\section*{Appendix A. Response of the condition number of an even-tempered fitting set}

\subsection*{A.1 The question}

An auxiliary fitting set on a gold atom contains a shell of f functions, $l=3$, whose exponents form a geometric progression,
\begin{equation}
\alpha_j=a\,b^{\,j},\qquad j=0,\dots,N-1,\qquad b=1.4.
\end{equation}
Atomic units are used. The length $N=20$ and the smallest exponent $a=0.1$ are assumed parameters of a model set, and the numbers below belong to this model. The functions are uncontracted solid-harmonic Gaussians of unit norm on one centre,
\begin{equation}
g_{j}(\mathbf r)=n_j\,r^{l}e^{-\alpha_j r^2}Y_{lm}(\hat{\mathbf r}),\qquad
n_j^2=\frac{2(2\alpha_j)^{p}}{\Gamma(p)},\qquad p=l+\tfrac32 ,
\label{eq:g}
\end{equation}
with orthonormal spherical harmonics. Functions of different $l$ or $m$ are orthogonal, so the overlap matrix of the shell consists of $2l+1$ identical $N\times N$ blocks $S$. With $s_{\min}$ and $s_{\max}$ the extreme eigenvalues of $S$, the condition number is $\kappa_N=s_{\max}/s_{\min}$. The coefficients of a least-squares fit solve $Sc=t$, and an error in $t$ is passed on according to $\|\delta c\|/\|c\|\le\kappa_N\|\delta t\|/\|t\|$ in the Euclidean norm.

In which direction, and by what factor, does the condition number move under each of the following changes, made one at a time?
\begin{enumerate}
\item[(a)] All exponents are multiplied by $4$.
\item[(b)] The ratio $b$ becomes $1.3$ or $1.5$.
\item[(c)] Every second exponent is deleted.
\item[(d)] The f functions are replaced by g, d or s functions.
\item[(e)] The overlap metric is replaced by the Coulomb metric.
\item[(f)] The sequence is shortened or lengthened at fixed $b$.
\end{enumerate}

\subsection*{A.2 The overlap matrix and its symbol}

The radial integral
\begin{equation}
\int_0^\infty r^{2p-1}e^{-Ar^2}\,dr=\frac{\Gamma(p)}{2A^{p}},
\label{eq:radial}
\end{equation}
taken at $A=\alpha_j+\alpha_k$, gives
\begin{equation}
S_{jk}=\left(\frac{2\sqrt{\alpha_j\alpha_k}}{\alpha_j+\alpha_k}\right)^{p}
=\operatorname{sech}^{p}\frac{(j-k)h}{2},\qquad h=\ln b .
\label{eq:S}
\end{equation}
The entries depend on the indices through $j-k$, so $S$ is a Toeplitz matrix. Its symbol is defined as the even, $2\pi$-periodic function
\begin{equation}
f(w)=\sum_{n=-\infty}^{\infty}\operatorname{sech}^{p}(nh/2)\,e^{-inw},
\label{eq:fdef}
\end{equation}
which is smooth because the coefficients decay exponentially. For any vector $c$,
\begin{equation}
c^\dagger Sc=\frac1{2\pi}\int_{-\pi}^{\pi}f(w)\,\Bigl|\sum_j c_je^{-ijw}\Bigr|^2dw .
\end{equation}
The same integral without $f$ equals $c^\dagger c$, and therefore
\begin{equation}
\min f\le s_{\min}\le s_{\max}\le\max f .
\label{eq:bounds}
\end{equation}
By Szeg\H{o}'s theorem for a real continuous symbol, the extreme eigenvalues tend to these bounds as $N\to\infty$. The limits are written $s_{\min}^\infty$ and $s_{\max}^\infty$, and their quotient $s_{\max}^\infty/s_{\min}^\infty$ is $\kappa_\infty$.

The substitution $u=e^x$ turns the Fourier transform of $\operatorname{sech}^p(x/2)$ into Euler's beta integral,
\begin{equation}
\int_{-\infty}^{\infty}\operatorname{sech}^p(x/2)\,e^{-iyx}dx
=2^p\int_0^\infty\frac{u^{p/2-iy-1}}{(1+u)^p}\,du
=\frac{2^p}{\Gamma(p)}\Bigl|\Gamma\Bigl(\frac p2+iy\Bigr)\Bigr|^2 .
\end{equation}
Poisson summation of Eq.~\eqref{eq:fdef} then yields
\begin{equation}
f(w)=\frac{2^p}{h\,\Gamma(p)}\sum_{\nu=-\infty}^{\infty}
\Bigl|\Gamma\Bigl(\frac p2+i\,\frac{w+2\pi\nu}{h}\Bigr)\Bigr|^2 .
\label{eq:symbol}
\end{equation}
The gamma function has no zeros, so $f>0$, and the matrix \eqref{eq:S} is positive definite for every real $p>0$.

To locate the extremes of $f$, start from the product
\begin{equation}
\operatorname{sech}^p(x/2)=\prod_{\nu\ge1}\Bigl[1+\frac{x^2}{(2\nu-1)^2\pi^2}\Bigr]^{-p}.
\end{equation}
Each factor is an average of Gaussians $e^{-\tau x^2}$ with a positive weight, since $(1+x^2/d)^{-p}=d^p\,\Gamma(p)^{-1}\int_0^\infty\tau^{p-1}e^{-d\tau}e^{-\tau x^2}d\tau$ for $d>0$. Products of such averages, and their continuous limits, are again such averages. Hence $f(w)$ is an average over $\tau$, with a weight independent of $h$, of the sums
\begin{equation}
\sum_{n=-\infty}^{\infty}\rho^{n^2}e^{-inw}
=\prod_{\nu\ge1}(1-\rho^{2\nu})\bigl(1+2\rho^{2\nu-1}\cos w+\rho^{4\nu-2}\bigr),
\label{eq:triple}
\end{equation}
where $\rho=e^{-\tau h^2}<1$ and Jacobi's triple product has been used. Every factor is positive and decreases from $w=0$ to $w=\pi$. It follows that
\begin{equation}
s_{\max}^\infty=f(0),\qquad s_{\min}^\infty=f(\pi).
\end{equation}
The largest eigenvalue thus belongs to functions added in phase, and the smallest to functions added with alternating signs.

\subsection*{A.3 Long, dense sequences}

For $y\to+\infty$ at fixed $p$, Stirling's series gives
\begin{equation}
\Bigl|\Gamma\Bigl(\frac p2+iy\Bigr)\Bigr|^2
=2\pi\,y^{p-1}e^{-\pi y}\Bigl[1+\frac{p(p-1)(p-2)}{24\,y^2}+O(y^{-4})\Bigr].
\label{eq:stirling}
\end{equation}
At $w=\pi$ the terms $\nu=0$ and $\nu=-1$ of Eq.~\eqref{eq:symbol} are equal, both having $|y|=\pi/h$, and the next pair is smaller by a factor of order $e^{-2\pi^2/h}$. At $w=0$ the term $\nu=0$ leads, and its neighbours are smaller by a factor of order $h^{1-p}e^{-2\pi^2/h}$. The leading terms are
\begin{equation}
s_{\min}^\infty\simeq\frac{4}{\Gamma(p)}\Bigl(\frac{2\pi}{h}\Bigr)^{p}e^{-\pi^2/h},
\qquad
s_{\max}^\infty\simeq\frac{2^p\,\Gamma(p/2)^2}{h\,\Gamma(p)},
\label{eq:ext}
\end{equation}
and their quotient is
\begin{equation}
\kappa_\infty\simeq\frac{\Gamma(p/2)^2}{4\pi^{p}}\;h^{p-1}\,e^{\pi^2/h}.
\label{eq:kappa}
\end{equation}
So $s_{\min}^\infty$ scales as $h^{-p}e^{-\pi^2/h}$ and $1/\kappa_\infty$ as $h^{1-p}e^{-\pi^2/h}$. The premises are one centre, unit diagonal and a constant ratio $b$, with $N\to\infty$ taken first and $h\to0$ afterwards at fixed $p$. The bracket in Eq.~\eqref{eq:stirling} multiplies $s_{\min}^\infty$, and divides $\kappa_\infty$, by $1+\epsilon$, where
\begin{equation}
\epsilon=\frac{p(p-1)(p-2)\,h^2}{24\pi^2}.
\label{eq:eps}
\end{equation}

The reference set has $p=4.5$, $h=0.3365$, $\pi^2/h=29.33$ and $\epsilon=0.0188$. Three levels of calculation are used for it and for the changes: the leading law \eqref{eq:kappa}; the symbol \eqref{eq:symbol}, summed over the terms with $|w+2\pi\nu|\le3\pi$; and diagonalisation of the finite matrix \eqref{eq:S}.
\begin{center}
\begin{tabular}{lccc}
\hline
 & $s_{\min}$ & $s_{\max}$ & $\kappa$\\
\hline
leading law & $3.30 \times 10^{-8}$ & $7.42$ & $2.25 \times 10^{8}$\\
symbol & $3.36 \times 10^{-8}$ & $7.42$ & $2.21 \times 10^{8}$\\
matrix, $N=20$ & $1.16 \times 10^{-7}$ & $6.82$ & $5.90 \times 10^{7}$\\
\hline
\end{tabular}
\end{center}
Below, a prime marks a quantity after the change.

\subsection*{A.4 Change (a): a common factor in the exponents}

\emph{Reasoning.} Multiplying all exponents by $\lambda$ is the dilation $g(\mathbf r)\to\lambda^{3/4}g(\sqrt\lambda\,\mathbf r)$. This map is unitary and preserves every overlap, in agreement with the absence of $a$ from Eq.~\eqref{eq:S}. The predicted effect is zero at every $N$. The nuclear charge is absent from Eq.~\eqref{eq:S} as well, so a shell with the same $b$, $l$ and $N$ on another element has the same condition number.

\emph{Calculation.} With $\lambda=4$ the largest exponent moves from $59.8$ to $239$. The matrix built from the new exponents has $\kappa_N'=5.90 \times 10^{7}$, the reference value.

\subsection*{A.5 Change (b): the ratio of the exponents}

\emph{Reasoning.} Raising $b$ lowers every term with $n\ne0$ in the sum for $f(0)$, so $s_{\max}^\infty$ falls. It also lowers $\rho$ in Eq.~\eqref{eq:triple}. At $w=\pi$ the factors of that product are $(1-\rho^{2\nu})(1-\rho^{2\nu-1})^2$, and they grow as $\rho$ falls, so $s_{\min}^\infty$ rises. Hence $\kappa_\infty$ decreases with $b$ for all $b>1$.

The size follows from the logarithmic derivative of Eq.~\eqref{eq:kappa},
\begin{equation}
\frac{d\ln\kappa_\infty}{d\ln b}\simeq-\frac{\pi^2}{h^2}+\frac{p-1}{h},
\label{eq:slope}
\end{equation}
which is $-76.8$ for the reference set. The exponential contributes $-87.2$ and the power of $h$ contributes $10.4$. To first order, a rise of $b$ by one per cent lowers $\ln\kappa_\infty$ by $0.77$. For a finite step,
\begin{equation}
\frac{\kappa_\infty'}{\kappa_\infty}\simeq\Bigl(\frac{h'}{h}\Bigr)^{p-1}
\exp\Bigl[\pi^2\Bigl(\frac1{h'}-\frac1h\Bigr)\Bigr].
\label{eq:step}
\end{equation}
For $h<\pi^2/(p-1)$, which covers all three ratios, the slope \eqref{eq:slope} is negative and steepens as $h$ falls. A downward step in $b$ is also longer in $h$ than an equal upward step. The downward step should therefore cost a larger factor than the upward step gains.

\emph{Calculation.} The table gives $\kappa'/\kappa$ at the three levels.
\begin{center}
\begin{tabular}{cccc}
\hline
$b'$ & Eq.~\eqref{eq:step} & symbol & matrix, $N=20$\\
\hline
$1.3$ & $1660$ & $1670$ & $420$\\
$1.5$ & $0.0131$ & $0.0129$ & $0.0224$\\
\hline
\end{tabular}
\end{center}
The prediction agrees with the symbol within 2 per cent. The long sequence loses a factor $1670$ on the downward step and gains a factor $77.2$ on the upward step. The finite set responds in the same directions but less strongly; Section~A.9 relates this to its distance from the limit.

\subsection*{A.6 Change (c): deleting every second exponent}

\emph{Reasoning.} The functions with even $j$ form an even-tempered set of ratio $b^2$, whose overlap matrix is a principal submatrix of $S$. By Cauchy's interlacing theorem its eigenvalues lie between $s_{\min}$ and $s_{\max}$, so the condition number cannot rise at any $N$. Doubling $h$ replaces the exponential in Eq.~\eqref{eq:kappa} by its square root:
\begin{equation}
\frac{\kappa_\infty'}{\kappa_\infty}\simeq2^{p-1}e^{-\pi^2/(2h)}=4.83 \times 10^{-6}.
\end{equation}
Doubling $h$ also quadruples $\epsilon$, so this estimate should be too high and should be corrected by the factor $(1+\epsilon)/(1+4\epsilon)$, which brings it to $4.58 \times 10^{-6}$.

\emph{Calculation.} At $b'=1.96$ the symbol gives $\kappa_\infty'/\kappa_\infty=4.58 \times 10^{-6}$. Diagonalisation for the $10$ remaining functions gives a condition number of $512$, which is $8.69 \times 10^{-6}$ times the reference value.

\subsection*{A.7 Change (d): the angular momentum}

\emph{Reasoning.} Write $S^{(p)}$ for the matrix \eqref{eq:S} with power $p$. For $\delta>0$, $S^{(p+\delta)}$ is the entrywise product $S^{(p)}\circ S^{(\delta)}$, and $S^{(\delta)}$ is positive definite with unit diagonal. By Schur's product theorem the entrywise product of positive semidefinite matrices is positive semidefinite. With $s_{\min}$ and $s_{\max}$ the extreme eigenvalues of $S^{(p)}$, this applies to
\begin{equation}
\begin{aligned}
\bigl(S^{(p)}-s_{\min}\mathbf 1\bigr)\circ S^{(\delta)}&=S^{(p+\delta)}-s_{\min}\mathbf 1,\\
\bigl(s_{\max}\mathbf 1-S^{(p)}\bigr)\circ S^{(\delta)}&=s_{\max}\mathbf 1-S^{(p+\delta)} .
\end{aligned}
\end{equation}
The spectrum of $S^{(p+\delta)}$ therefore lies in the interval $[s_{\min},s_{\max}]$. Raising $l$ cannot raise the condition number, and lowering $l$ cannot lower it, at any $N$ and $b$.

The exponential in Eq.~\eqref{eq:kappa} does not contain $p$ and cancels from the ratio. For $\delta=l'-l$ of either sign,
\begin{equation}
\frac{\kappa_\infty'}{\kappa_\infty}\simeq\Bigl(\frac h\pi\Bigr)^{\delta}
\left[\frac{\Gamma\bigl((p+\delta)/2\bigr)}{\Gamma(p/2)}\right]^2 .
\label{eq:lstep}
\end{equation}
Each unit of angular momentum thus brings a factor $h/\pi=0.107$ and a squared ratio of gamma functions.

\emph{Calculation.} The ratios $\kappa'/\kappa$ at $b=1.4$ are as follows.
\begin{center}
\begin{tabular}{lccc}
\hline
shell & Eq.~\eqref{eq:lstep} & symbol & matrix, $N=20$\\
\hline
g, $l'=4$ & $0.216$ & $0.211$ & $0.246$\\
d, $l'=2$ & $6.14$ & $6.22$ & $5.18$\\
s, $l'=0$ & $952$ & $970$ & $471$\\
\hline
\end{tabular}
\end{center}
The prediction agrees with the symbol within 3 per cent, and the finite matrices follow the predicted order. Because the spectral intervals are nested, a one-centre set whose shells share $b$ and $N$ has the condition number of its shell of lowest $l$.

\subsection*{A.8 Change (e): the Coulomb metric}

\emph{Reasoning.} A fit that minimises the Coulomb self-energy of the residual replaces $S$ by
\begin{equation}
V_{jk}=\iint\frac{g_j^*(\mathbf r)\,g_k(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'
=4\pi\int\frac{\hat g_j^*(\mathbf q)\,\hat g_k(\mathbf q)}{q^2}\,d^3q ,
\end{equation}
where the hat on $g$ denotes the unitary Fourier transform. The transform $\hat g_j$ is $(-i)^l$ times a normalised function of the form \eqref{eq:g} with exponent $\beta_j=1/(4\alpha_j)$. The factor $q^{-2}$ lowers $p$ by one in Eq.~\eqref{eq:radial}, which multiplies that integral by $(\beta_j+\beta_k)/(p-1)$. Therefore
\begin{equation}
V_{jk}=\frac{4\pi(\beta_j+\beta_k)}{p-1}\,S_{jk}
=\frac{2\pi}{(p-1)\sqrt{\alpha_j\alpha_k}}\;S^{(p-1)}_{jk}.
\label{eq:V}
\end{equation}
Rescaled to unit diagonal, the Coulomb matrix of the f shell is the overlap matrix of a d shell with the same exponents. By Section~A.7 the condition number cannot fall, and Eq.~\eqref{eq:lstep} with $\delta=-1$ predicts a rise by the factor $6.14$.

A larger ratio $b'$ can undo this rise. Linearising in $h$, with $p-1$ in place of $p$ in Eq.~\eqref{eq:slope}, gives
\begin{equation}
h'-h\simeq\frac{\ln(\kappa_\infty'/\kappa_\infty)}{\pi^2/h^2-(p-2)/h}=0.0228,
\end{equation}
where $\kappa_\infty'/\kappa_\infty$ is the predicted factor. The estimate is $b'=1.432$.

\emph{Calculation.} The change of metric multiplies the condition number by $6.22$ for the long sequence and by $5.18$ for $N=20$. Solving for the ratio at which the symbol with power $p-1$ returns the reference $\kappa_\infty$ gives $b'=1.435$.

These factors presuppose the rescaling. Without it, the diagonal of Eq.~\eqref{eq:V} spans a factor $b^{N-1}$. Diagonal entries lie between the extreme eigenvalues, and the diagonal scaling on the two sides multiplies a condition number by at most $b^{N-1}$, so
\begin{equation}
b^{N-1}\le\kappa(V)\le b^{N-1}\,\kappa\bigl(S^{(p-1)}\bigr).
\end{equation}
Thus $\kappa(V)$ grows without bound with $N$, while the rescaled matrix has a finite limit. At $N=20$ diagonalisation gives $4.32 \times 10^{9}$ without the rescaling and $3.05 \times 10^{8}$ with it.

\subsection*{A.9 Change (f): the length of the sequence}

\emph{Reasoning.} The matrix of length $N$ is a principal submatrix of that of length $N+1$. By interlacing, $\kappa_N$ cannot decrease with $N$, and by Eq.~\eqref{eq:bounds} it cannot exceed $\kappa_\infty$. The response to lengthening therefore saturates.

For a smooth even symbol with one minimum per period, at which $f''>0$, the theorem of Kac, Murdock and Szeg\H{o} gives the approach to the limit as $N\to\infty$:
\begin{equation}
\frac{s_{\min}}{s_{\min}^\infty}\simeq1+\Bigl(\frac{N_*}{N}\Bigr)^2,\qquad
N_*^2=\frac{\pi^2f''(\pi)}{2f(\pi)} .
\label{eq:KMS}
\end{equation}
Near the minimum, the two leading terms of Eq.~\eqref{eq:symbol} and the leading form of Eq.~\eqref{eq:stirling} give
\begin{equation}
f(\pi+\theta)\propto(\pi+\theta)^{p-1}e^{-\pi\theta/h}+(\pi-\theta)^{p-1}e^{\pi\theta/h}.
\end{equation}
Two differentiations at $\theta=0$ yield
\begin{equation}
N_*\simeq\frac{\pi}{\sqrt2}\left[\Bigl(\frac\pi h-\frac{p-1}{\pi}\Bigr)^2-\frac{p-1}{\pi^2}\right]^{1/2},
\label{eq:Nstar}
\end{equation}
which is $18.2$ for the reference set. A sequence is long, in the sense of Section~A.3, when $N\gg N_*$; each doubling then removes three quarters of the remaining excess of $s_{\min}$ over its limit. The reference length is close to $N_*$, so its $s_{\min}$ is expected to exceed the limit by an amount of the order of the limit itself.

\emph{Calculation.} Diagonalisation at four lengths gives the last two columns.
\begin{center}
\begin{tabular}{cccc}
\hline
$N$ & $1+(N_*/N)^2$ & $s_{\min}/s_{\min}^\infty$ & $\kappa'/\kappa$\\
\hline
$10$ & $4.32$ & $59.9$ & $0.0488$\\
$20$ & $1.83$ & $3.44$ & $1$\\
$40$ & $1.21$ & $1.32$ & $2.76$\\
$80$ & $1.05$ & $1.06$ & $3.50$\\
\hline
\end{tabular}
\end{center}
The computed excess is larger than that of Eq.~\eqref{eq:KMS} in each row, and the quotient of the two falls from $17.7$ in the first row to $1.22$ in the last.

Equation~\eqref{eq:Nstar} also bears on change (b). The length $N_*$ rises to $24.1$ at $b=1.3$ and falls to $14.7$ at $b=1.5$, so at fixed $N$ the denser set should lie further from its limit. At $N=20$ the fraction $\kappa_N/\kappa_\infty$ is $0.0670$, $0.267$ and $0.462$ for $b=1.3$, $1.4$ and $1.5$. This variation offsets part of the change in $\kappa_\infty$ and accounts for the weaker response of the finite set in Section~A.5.

No extension of the reference sequence at fixed $b$, towards tight or towards diffuse exponents, can raise its condition number by more than the factor $\kappa_\infty/\kappa_N=3.75$. This is less than the factor $420$ produced by lowering $b$ to $1.3$ with no function added.

How does the effect of the ratio $b$ compare with those of the length and the angular momentum? The figure shows $\kappa_\infty$ from the symbol against $b$ for s, d and f shells, together with the leading law, which nearly coincides with it, and the matrix with $N=20$, both for the f shell. Over the range shown, $b$ moves the condition number by many more orders of magnitude than the change of shell does, and the finite set falls further below its limit as $b$ decreases and $N_*$ grows past $N$.

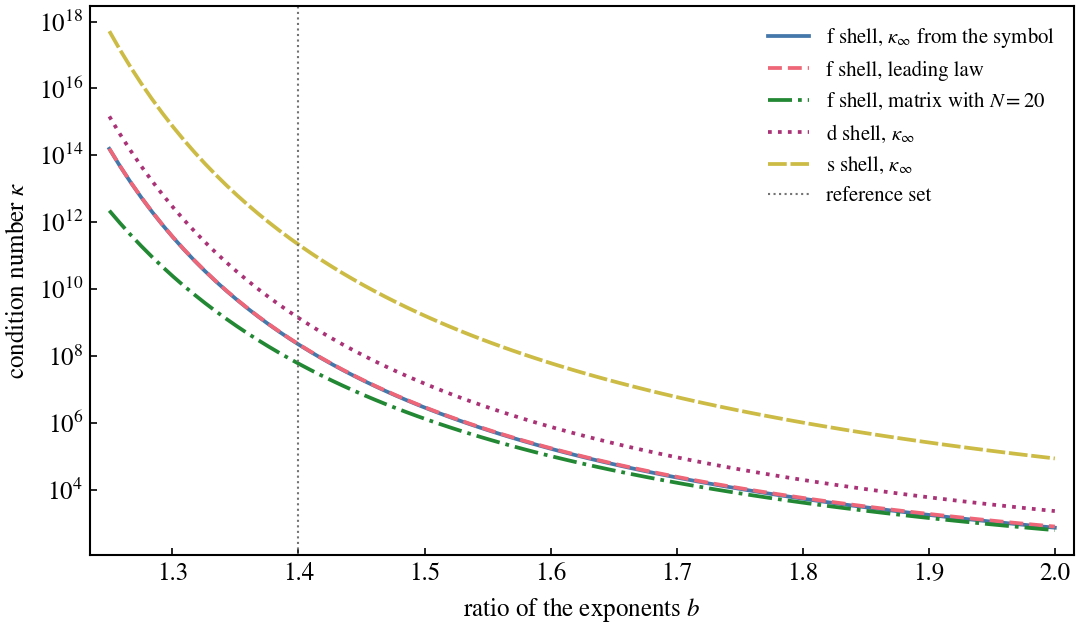

